\section*{Full depletion of a germanium pinned photodiode: divide by 2 or by 8?}

\subsection*{Question}

I am modelling a pinned photodiode in a germanium film on silicon. From the surface down, the film has a thin p$^+$ layer, an n layer of thickness $d=$ 500 nm with donor density $N_d=$ 2 × 10¹⁶ cm$^{-3}$, and a p layer of thickness 1000 nm with acceptor density $N_a=$ 10¹⁶ cm$^{-3}$. All three layers are germanium at 300 K, and both p layers are grounded. For both junctions I use an assumed built-in voltage of 0.4 V.

I want the pinning voltage, meaning the voltage on the n layer at which it is fully depleted. If I let the surface junction deplete the whole layer, I get $V_{\mathrm{pin}}+V_{bi}=qN_d d^2/(2\varepsilon)$. If I let each junction deplete half of it, I get $qN_d d^2/(8\varepsilon)$. Which one applies to my stack, and where does $N_a$ enter?

\subsection*{Answer}

Your two expressions are the limits of a very lightly and a very heavily doped p layer. Your stack lies between them:
\begin{equation}
V_{\mathrm{pin}}+V_{bi}=\frac{qN_d d^2}{2\varepsilon\left[1+\sqrt{N_a/(N_a+N_d)}\right]^2}.
\end{equation}
The five problems below derive this formula, check it by a second route, take its limits and put in your numbers.

\textbf{Premises and conventions.} The stack is one-dimensional, with abrupt junctions, uniform doping in each layer, fully ionised dopants and one permittivity $\varepsilon$. Depleted regions contain no mobile charge, and the regions outside them are neutral (the depletion approximation). The depth $x$ runs from the p$^+$/n junction at $x=0$ to the n/p junction at $x=d$. The elementary charge $q$ is positive. The electrostatic potential $\psi$ obeys $\psi''=-\rho_c/\varepsilon$, where $\rho_c$ is the charge density. The voltage $V\ge 0$ of the n layer against the grounded p layers is a reverse bias, so the potential step across each junction is
\begin{equation}
\Phi=V+V_{bi}.
\end{equation}
Because the two built-in voltages are equal, the neutral parts of both p layers have the same potential, which is set to $\psi=0$. The p$^+$ layer is treated as the limit of infinite acceptor density.

\subsubsection*{Problem 1: one junction with finite doping on both sides}

An abrupt junction separates n material with donor density $N_d$ from p material with acceptor density $P$. The potential step across it is $\Phi$. How far does the depletion region reach into the n material, and what share of the step falls in the p material?

\textbf{Solution.} Let $w$ be the depleted width in the n material and $y$ the depleted width in the p material. Let $s$ be the distance from the junction, counted into whichever material is being considered. The field vanishes at both outer edges of the depletion region, since neutral material begins there. Integrating Poisson's equation once from each edge gives the magnitude of the potential gradient:
\begin{equation}
|\psi'|=\frac{qN_d}{\varepsilon}(w-s)\ \text{(n side)},\qquad
|\psi'|=\frac{qP}{\varepsilon}(y-s)\ \text{(p side)}.
\end{equation}
With one permittivity and no sheet charge at the junction, the gradient is continuous at $s=0$. Hence
\begin{equation}
N_d w=Py,
\end{equation}
which says that the two depleted regions carry opposite and equal charges. A second integration gives the two potential drops, and they add up to the full step:
\begin{equation}
\Phi=\frac{qN_d w^2}{2\varepsilon}+\frac{qPy^2}{2\varepsilon}
=\frac{qN_d w^2}{2\varepsilon}\left(1+\frac{N_d}{P}\right).
\end{equation}
Solving for the n-side width,
\begin{equation}
w=\sqrt{\frac{2\varepsilon\Phi}{qN_d}\,\frac{P}{P+N_d}}.
\end{equation}
The n side takes the share $P/(P+N_d)$ of the step, so the p side takes $N_d/(P+N_d)$. The more lightly doped side therefore takes the larger share.

\subsubsection*{Problem 2: two junctions eating into one layer}

The n layer now has the p$^+$ layer above it and the p layer with acceptor density $N_a$ below it. As long as some neutral n material remains, how thick is it at voltage $V$?

\textbf{Solution.} The neutral n material is at a single potential, and both p layers are at $\psi=0$. Each junction therefore has the same step $\Phi=V+V_{bi}$. The neutral material also separates the two depletion regions, so Problem 1 applies to each junction on its own.

At the surface junction, $P\to\infty$ and the factor $P/(P+N_d)$ tends to 1. The whole step falls in the n layer, and the depleted width is
\begin{equation}
w_1=\sqrt{\frac{2\varepsilon\Phi}{qN_d}}.
\end{equation}
At the lower junction, $P=N_a$, which gives
\begin{equation}
w_2=r\,w_1,\qquad r=\sqrt{\frac{N_a}{N_a+N_d}}.
\end{equation}
This ratio $r$ is where $N_a$ enters. It lies between 0 and 1 and does not depend on the voltage, so both depletion regions grow in a fixed proportion. The neutral thickness is what they leave over:
\begin{equation}
t(V)=d-w_1-w_2=d-(1+r)\sqrt{\frac{2\varepsilon(V+V_{bi})}{qN_d}}.
\end{equation}
Neutral n material holds one electron per donor, so the layer stores $N_d\,t(V)$ electrons per unit area.

\subsubsection*{Problem 3: the pinning voltage}

At what voltage does the neutral thickness reach zero? Express the stored charge at lower voltages through this result.

\textbf{Solution.} Write $\Phi_F=V_{\mathrm{pin}}+V_{bi}$ for the step at full depletion. Setting $t=0$ gives
\begin{equation}
(1+r)\sqrt{\frac{2\varepsilon\Phi_F}{qN_d}}=d.
\end{equation}
Both sides are positive, so squaring loses no information:
\begin{equation}
\Phi_F=V_{\mathrm{pin}}+V_{bi}=\frac{qN_d d^2}{2\varepsilon(1+r)^2}
=\frac{qN_d d^2}{2\varepsilon\left[1+\sqrt{N_a/(N_a+N_d)}\right]^2}.
\end{equation}
This is the formula stated at the top. The built-in voltage is part of the step, so it must be subtracted to obtain the voltage on the n layer.

Since $w_1+w_2$ is proportional to $\sqrt{\Phi}$ and equals $d$ at $\Phi=\Phi_F$, the stored electron density per area is
\begin{equation}
n_s(V)=N_d\,t(V)=N_d d\left(1-\sqrt{\frac{V+V_{bi}}{V_{\mathrm{pin}}+V_{bi}}}\right),\qquad 0\le V\le V_{\mathrm{pin}}.
\end{equation}
The range is non-empty if $V_{bi}\le\Phi_F$. If $V_{bi}>\Phi_F$, the built-in step by itself suffices to deplete the layer, and no neutral material is left at $V=0$.

\subsubsection*{Problem 4: the same answer from the empty layer}

Start instead from an n layer with no electrons in it. Without using the two separate junctions, find the highest potential in the layer. What does the answer say about the word ``pinned''?

\textbf{Solution.} The charge density is $+qN_d$ throughout $0<x<d$ and $-qN_a$ in a depleted part of the p layer of width $x_p$. Let the potential gradient vanish at depth $x_m$, and let $u=d-x_m$. In the n layer, with $\psi(0)=0$,
\begin{equation}
\psi'(x)=\frac{qN_d}{\varepsilon}(x_m-x),\qquad
\psi(x)=\frac{qN_d}{\varepsilon}\left(x_m x-\frac{x^2}{2}\right).
\end{equation}
Two conditions hold at $x=d$. Continuity of the gradient requires $N_a x_p=N_d u$. Continuity of the potential requires the value reached from above to equal the drop across the depleted part of the p layer:
\begin{equation}
\frac{qN_d}{\varepsilon}\left(\frac{d^2}{2}-ud\right)=\frac{qN_a x_p^2}{2\varepsilon}=\frac{qN_d^2u^2}{2\varepsilon N_a}.
\end{equation}
With $\rho=N_d/N_a$ this becomes a quadratic equation for $u$:
\begin{equation}
\rho u^2+2ud-d^2=0.
\end{equation}
Its negative root would make $x_p$ negative and is discarded. The positive root is
\begin{equation}
u=\frac{d}{1+\sqrt{1+\rho}}=\frac{r\,d}{1+r},
\end{equation}
because $\sqrt{1+\rho}=1/r$. It follows that
\begin{equation}
x_m=\frac{d}{1+r},\qquad
\psi(x_m)=\frac{qN_d x_m^2}{2\varepsilon}=\frac{qN_d d^2}{2\varepsilon(1+r)^2}=\Phi_F.
\end{equation}
The two routes agree, and $u$ equals the width $w_2$ at full depletion.

No applied voltage appears in this calculation. The potential maximum of the empty layer is fixed by $d$, $N_d$, $N_a$ and $\varepsilon$, with the p layers held at $\psi=0$. This is the sense in which the potential is pinned. Since $r<1$, the maximum lies at $x_m>d/2$, on the p-layer side of the middle of the n layer.

\subsubsection*{Problem 5: your two limits, and your stack}

(a) Recover both expressions in the question as limits. (b) Find the pinning voltage of the germanium stack, and check that the p layer is thick enough. (c) Find the charge stored at $V=0$. (d) Find the n-layer thickness that would raise the pinning voltage to 1 V at the same doping densities.

\textbf{Solution to (a).} For a heavily doped p layer, $N_a/N_d\to\infty$ and $r\to1$, so
\begin{equation}
\Phi_F\to\frac{qN_d d^2}{8\varepsilon}.
\end{equation}
Each junction then depletes $d/2$. The first correction follows from $r\approx1-N_d/(2N_a)$:
\begin{equation}
\Phi_F=\frac{qN_d d^2}{8\varepsilon}\left[1+\frac{N_d}{2N_a}+O\!\left(\frac{N_d^2}{N_a^2}\right)\right].
\end{equation}
For a lightly doped p layer, $N_a/N_d\to0$ and $r\to0$, so
\begin{equation}
\Phi_F\to\frac{qN_d d^2}{2\varepsilon}.
\end{equation}
The surface junction then depletes the whole n layer. This limit needs a p layer of growing thickness, because
\begin{equation}
x_p=\frac{N_d}{N_a}\,\frac{r\,d}{1+r}
\end{equation}
grows without bound as $N_a/N_d\to0$. Between the limits, $r$ rises with $N_a$, so $\Phi_F$ falls as the p layer is doped more heavily.

\textbf{Solution to (b).} The compiled static dielectric constant of germanium is 16.2 (Ioffe Institute), so $\varepsilon=$ 16.2$\,\varepsilon_0$. The doping ratio gives $r=$ 0.577. The formula then yields
\begin{equation}
\Phi_F=\text{1.12 V},\qquad
V_{\mathrm{pin}}=\Phi_F-V_{bi}=\text{0.722 V}.
\end{equation}
This pinning voltage belongs to the model stack, since it rests on the assumed $V_{bi}$. Your two trial expressions would have given 2.39 V (divisor 2) and 0.298 V (divisor 8).

The pinning voltage falls from the divisor-2 value towards the divisor-8 value as the p layer is doped more heavily, and your stack lies in the transition between them. The curve shows $V_{\mathrm{pin}}$ from the full formula against $N_a$, with $d=$ 500 nm, $N_d=$ 2 × 10¹⁶ cm$^{-3}$, $V_{bi}=$ 0.4 V and the permittivity of germanium held fixed. It takes the p layer to be thick enough at every $N_a$ to contain the depleted width $x_p$.

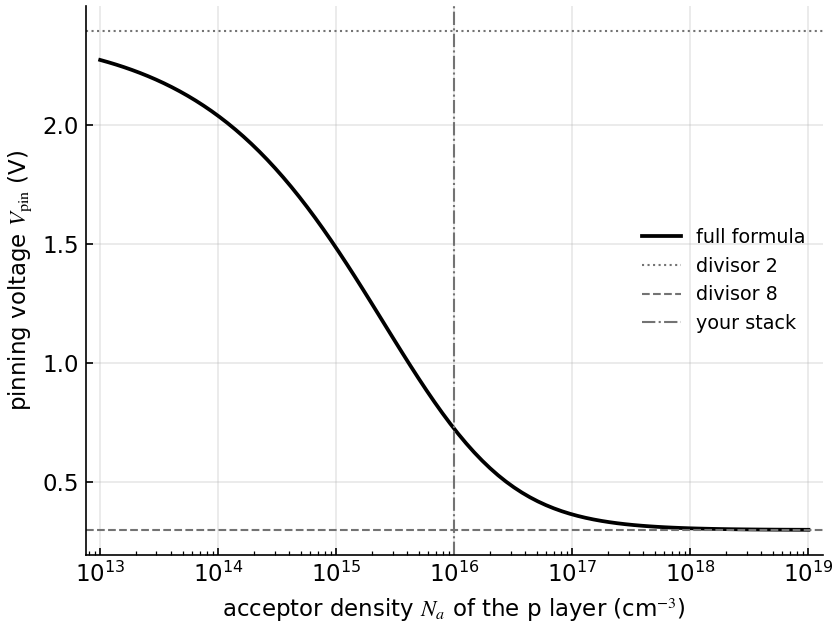

At full depletion the surface junction has depleted $w_1=$ 317 nm of the n layer and the lower junction $w_2=$ 183 nm. The p layer is depleted over $x_p=$ 366 nm. This is less than its thickness of 1000 nm, so neutral p-type germanium remains below the depletion region. The field therefore ends inside the germanium, and the permittivity of the silicon underneath does not enter.

The potential drops provide a check. Across the lower junction, 0.374 V falls in the n layer and 0.748 V in the p layer. Their sum is $\Phi_F$, the same step that the surface junction places entirely in the n layer.

The permittivity does matter if the stack itself is changed to silicon. With the compiled silicon value of 11.7 (Ioffe Institute) and the same $d$, $N_d$ and $N_a$, the step at full depletion would be 1.55 V, because $\Phi_F\propto1/\varepsilon$.

\textbf{Solution to (c).} At $V=0$ the step is $V_{bi}$, which is smaller than $\Phi_F$, so neutral material is present. Its thickness is
\begin{equation}
t(0)=d\left(1-\sqrt{\frac{V_{bi}}{\Phi_F}}\right)=\text{202 nm},
\end{equation}
and it stores 4.03 × 10¹¹ electrons per cm$^2$. These are the electrons removed when the n layer is taken from $V=0$ to $V_{\mathrm{pin}}$. At fixed $d$, $N_d$, $N_a$ and $\varepsilon$, the step $\Phi_F$ is fixed. A smaller built-in voltage then raises the pinning voltage by the same amount as $V_{bi}$ falls, and it also increases the stored charge.

\textbf{Solution to (d).} Solving the result for the thickness gives
\begin{equation}
d=(1+r)\sqrt{\frac{2\varepsilon(V_{\mathrm{pin}}+V_{bi})}{qN_d}}.
\end{equation}
For $V_{\mathrm{pin}}=$ 1 V and the same assumed $V_{bi}$, the n layer must be 558 nm thick. The depleted part of the p layer then grows to 409 nm, which still fits into its 1000 nm.